A Hessian eigenvalue $\lambda$ describes a structure at rest; a displacement describes its response to a push. Near a stationary point the two are tied together. A force $f$ along a mode with coordinate $q$ changes the energy by $\tfrac12\lambda q^2-fq$, so the stationary point moves to $q^*=f/\lambda$. Below, $f=0.01$ eV/nm acts along three modes of a spring model of copper at the saddle between two sites in silicon. B is the hopping mode; A and C are stable modes given the same force for comparison.

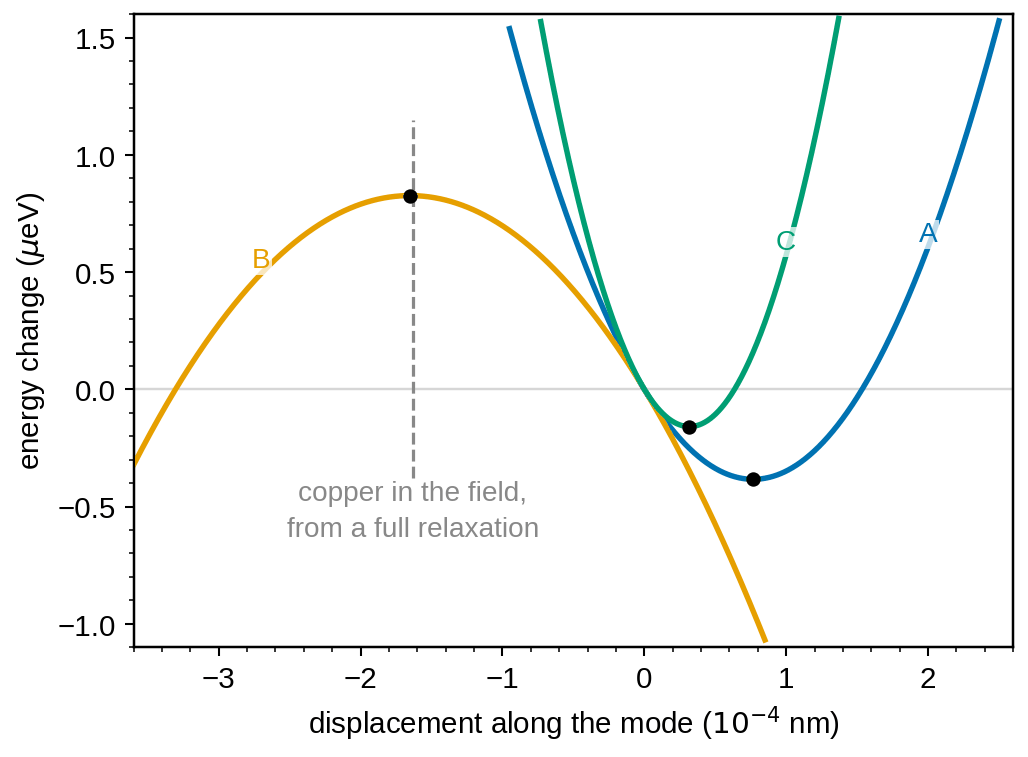

All three curves leave the origin with the same slope, so only curvature decides where each black dot lies. On B it lies on the side opposite to the push: a hilltop moves against the force.

The dashed line comes from a separate calculation, in which all mobile atoms were relaxed to the saddle in a field pulling copper along the hop with this force. Read its position and divide $f$ by it. The quotient is a curvature, sign included, found without a second derivative; the field-free Hessian gives $-60.5$ eV/nm², within a few per cent. Most of the slight offset between line and dot arises because the field pushes only copper and the line tracks only copper, which carries 99% of the mode's squared length: each brings a factor $\sqrt{0.99}$.